**Inverse, positivity and powers of the PAW overlap operator**

**Premises and conventions**

Let H be a Hilbert space whose inner product is linear in its second argument. Let |p̃₁⟩, …, |p̃ₙ⟩ be finitely many normalisable projector functions in H, and let q be a Hermitian n × n matrix. The overlap operator is

S = 1 + Σᵢⱼ |p̃ᵢ⟩ qᵢⱼ ⟨p̃ⱼ|.

In the projector augmented-wave (PAW) method, qᵢⱼ = ⟨φᵢ|φⱼ⟩ − ⟨φ̃ᵢ|φ̃ⱼ⟩, with all-electron partial waves φᵢ, pseudo partial waves φ̃ᵢ, and both integrals taken over the augmentation sphere. The general results below use the Hermiticity of q, and no other property of it.

The Gram matrix of the projectors is Πᵢⱼ = ⟨p̃ᵢ|p̃ⱼ⟩. The symbol 1 denotes the identity on H or the n × n unit matrix, according to its place. S > 0 means ⟨ψ|S|ψ⟩ > 0 for every nonzero ψ in H.

**Statements**

(A) Inverse. S is invertible if and only if the matrix 1 + Πq is invertible. In that case

S⁻¹ = 1 − Σᵢⱼ |p̃ᵢ⟩ [q(1 + Πq)⁻¹]ᵢⱼ ⟨p̃ⱼ|.

For (B) to (D) the projectors are in addition linearly independent, so that Π is positive definite. Define the Hermitian matrix

M = 1 + Π^(1/2) q Π^(1/2).

(B) Spectrum. S acts as the identity on the orthogonal complement of the projector span. On the span its eigenvalues are those of M, with multiplicity. The eigenvalues of S that differ from 1 are therefore the eigenvalues of M that differ from 1.

(C) Positivity. S > 0 if and only if all eigenvalues of M are positive. These are also the eigenvalues of 1 + qΠ. For one projector the condition is 1 + qΠ > 0.

(D) Functions. If a real function f is defined at 1 and at the eigenvalues of M, then

f(S) = f(1) + Σᵢⱼ |p̃ᵢ⟩ [Π^(−1/2) (f(M) − f(1)) Π^(−1/2)]ᵢⱼ ⟨p̃ⱼ|.

In particular, for S > 0, the operator S^(−1/2) has the coefficient matrix Π^(−1/2) (M^(−1/2) − 1) Π^(−1/2).

**Proof of (A)**

Define the map B from ℂⁿ to H by Bc = Σᵢ cᵢ|p̃ᵢ⟩. Its adjoint sends ψ to the column of numbers ⟨p̃ᵢ|ψ⟩. Hence

S = 1 + BqB†, B†B = Π.

Suppose 1 + Πq is invertible, and put D = q(1 + Πq)⁻¹. Multiplying out and replacing B†B by Π gives

S(1 − BDB†) = 1 + B[q − D − qΠD]B†.

The last two terms in the bracket combine to

D + qΠD = q(1 + Πq)(1 + Πq)⁻¹ = q,

so the bracket vanishes and 1 − BDB† is a right inverse of S.

To see that it is also a left inverse, start from (1 + qΠ)q = q(1 + Πq). The matrix 1 + qΠ is the adjoint of 1 + Πq, hence invertible too. Multiplying by the two inverses gives

q(1 + Πq)⁻¹ = (1 + qΠ)⁻¹q.

The right side is D†, so D is Hermitian. Taking the adjoint of S(1 − BDB†) = 1 then gives (1 − BDB†)S = 1.

Conversely, suppose 1 + Πq is singular. Then there is a nonzero column c with Πqc = −c. Put ψ = Bqc. Since B†ψ = Πqc = −c is nonzero, ψ is nonzero. But

Sψ = Bqc + BqΠqc = Bq(1 + Πq)c = 0,

so S is not invertible. ∎

**Proof of (B)**

Linear independence makes Π^(−1/2) exist. Define U = BΠ^(−1/2). Then

U†U = Π^(−1/2) Π Π^(−1/2) = 1,

so U maps ℂⁿ isometrically onto the projector span, and UU† is the orthogonal projection onto that span. Inserting B = UΠ^(1/2) gives

S = 1 + UΠ^(1/2)qΠ^(1/2)U† = (1 − UU†) + UMU†.

If ψ is orthogonal to the span, U†ψ = 0 and Sψ = ψ. If ψ = Uc, then Sψ = UMc. Thus S restricted to the span is unitarily equivalent to M. ∎

**Proof of (C)**

Split ψ = χ + Uc, with χ orthogonal to the span. By (B),

⟨ψ|S|ψ⟩ = ⟨χ|χ⟩ + c†Mc.

If M is positive definite, this is positive for every nonzero ψ. If M has an eigenvalue λ ≤ 0 with eigenvector c, then ψ = Uc gives ⟨ψ|S|ψ⟩ = λc†c ≤ 0, and S > 0 fails.

The second form of the criterion follows from the similarity

Π^(−1/2) M Π^(1/2) = 1 + qΠ,

which preserves eigenvalues. For n = 1 the matrix is the single number 1 + qΠ. ∎

For several projectors a positive determinant of 1 + qΠ does not suffice. Two orthonormal projectors with q = −2 · 1 give 1 + qΠ = −1 · 1, whose determinant is +1, while S has the eigenvalue −1 twice.

**Proof of (D)**

The decomposition in (B) splits H into two orthogonal subspaces that S leaves invariant. The spectral theorem applied on each gives

f(S) = f(1)(1 − UU†) + U f(M) U† = f(1) + U[f(M) − f(1)]U†.

Substituting U = BΠ^(−1/2) yields (D). ∎

For one projector with 1 + qΠ > 0, (A) and (D) become

S⁻¹ = 1 − d|p̃⟩⟨p̃|, d = q/(1 + qΠ),

S^(−1/2) = 1 + e|p̃⟩⟨p̃|, e = [(1 + qΠ)^(−1/2) − 1]/Π.

Squaring the second operator must reproduce the first, which requires 2e + e²Π = −d. Indeed, 2e + e²Π = [(1 + eΠ)² − 1]/Π = [1/(1 + qΠ) − 1]/Π = −q/(1 + qΠ).

**Illustration: hydrogen with one Gaussian projector**

Take the nonrelativistic hydrogen atom with a fixed point nucleus. The all-electron partial wave is its ground state, φ(r) = exp(−r/a₀)/√(πa₀³), with a₀ the Bohr radius. The augmentation sphere has radius r_c = κa₀, with the assumed ratio κ = 1.2.

*Pseudo partial wave.* Outside the sphere φ̃ = φ. Inside, with x = r/r_c, choose

φ̃(r) = φ(r_c)[1 + (κ/2)(1 − x²)].

At x = 1 its value is φ(r_c) and its radial slope is −κφ(r_c)/r_c = −φ(r_c)/a₀, so value and slope both match φ.

*Augmentation charge.* The norms inside the sphere are

⟨φ|φ⟩ = 1 − e^(−2κ)(1 + 2κ + 2κ²),

⟨φ̃|φ̃⟩ = 4κ³e^(−2κ) ∫₀¹ x²[1 + (κ/2)(1 − x²)]² dx = 4κ³e^(−2κ)(1/3 + 2κ/15 + 2κ²/105).

Their difference is

q = 1 − e^(−2κ)(1 + 2κ + 2κ² + 4κ³/3 + 8κ⁴/15 + 8κ⁵/105).

The power series of e^(2κ) begins 1 + 2κ + 2κ² + 4κ³/3 + 2κ⁴/3 + 4κ⁵/15. Each of these coefficients is at least as large as the corresponding one in the bracket, and the last two are larger. Hence q > 0 for every κ > 0.

*Projector.* Let p̃(r) = N exp(−r²/(2σ²)) for r < r_c and p̃ = 0 outside, with the assumed width ratio σ/r_c = 0.4. The constant N is fixed by ⟨p̃|φ̃⟩ = 1. Put b = (r_c/σ)² and define

J₁ = ∫₀¹ x² exp(−bx²/2)[1 + (κ/2)(1 − x²)] dx,

J₂ = ∫₀¹ x² exp(−bx²) dx.

The normalisation condition reads 4πr_c³Nφ(r_c)J₁ = 1, and Π = 4πr_c³N²J₂. Eliminating N and using φ(r_c)² = e^(−2κ)/(πa₀³) gives

Π = e^(2κ)J₂/(4κ³J₁²).

Both integrals follow from

F(β) = ∫₀¹ x² exp(−βx²) dx = √π erf(√β)/(4β^(3/2)) − e^(−β)/(2β).

Integration by parts gives ∫₀¹ x⁴ exp(−βx²) dx = [3F(β) − e^(−β)]/(2β). Therefore

J₂ = F(b),

J₁ = (1 + κ/2)F(b/2) − (κ/2)[3F(b/2) − e^(−b/2)]/b.

*Values.* All quantities below are dimensionless and belong to this model:

- J₁ = 0.09893 and J₂ = 0.02819
- q = 0.1038 and Π = 4.594
- eigenvalue of S along p̃: 1 + qΠ = 1.477
- coefficient in S⁻¹: −d = −0.07026
- coefficient in S^(−1/2): e = −0.03854

Since q and Π are positive, 1 + qΠ exceeds 1, and S is positive. Every direction orthogonal to p̃ has eigenvalue 1. With this projector held fixed and q treated as a free parameter, positivity would be lost at q = −1/Π = −0.2177.

As q decreases towards this limit, the eigenvalue of S along p̃ falls towards zero, while those of S⁻¹ and S^(−1/2) rise steeply, the former faster. All three equal 1 at q = 0, where the curves cross and their order reverses. They are plotted on a logarithmic scale against q, with Π held at 4.594, and the vertical line marks the value q = 0.1038 of the hydrogen model.

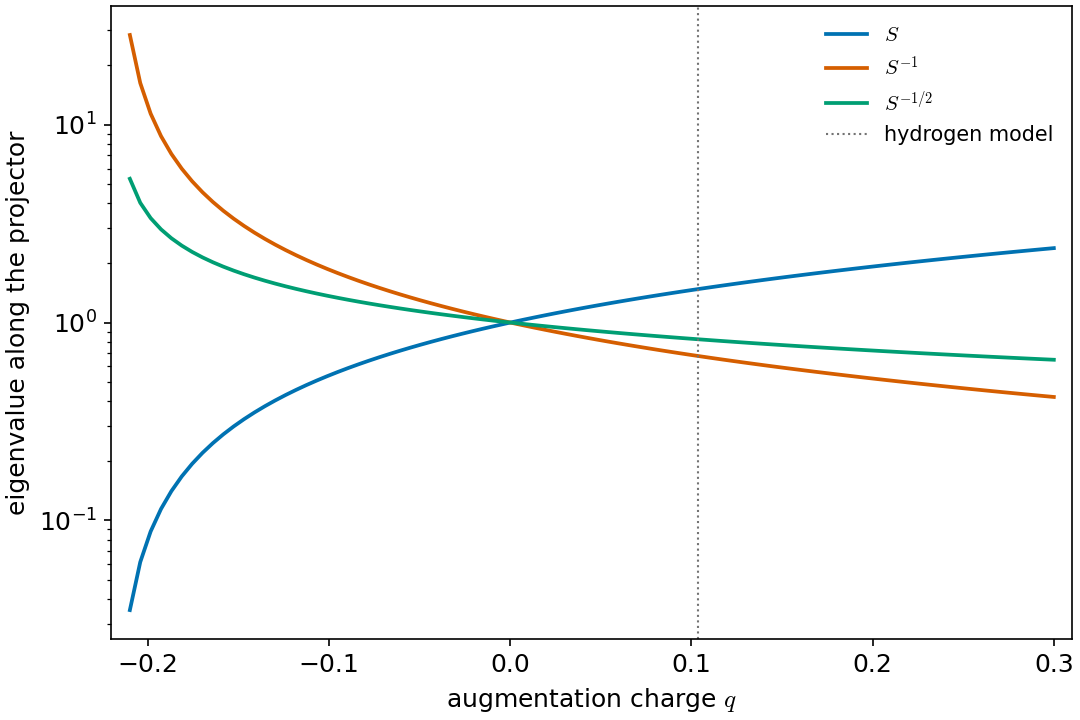

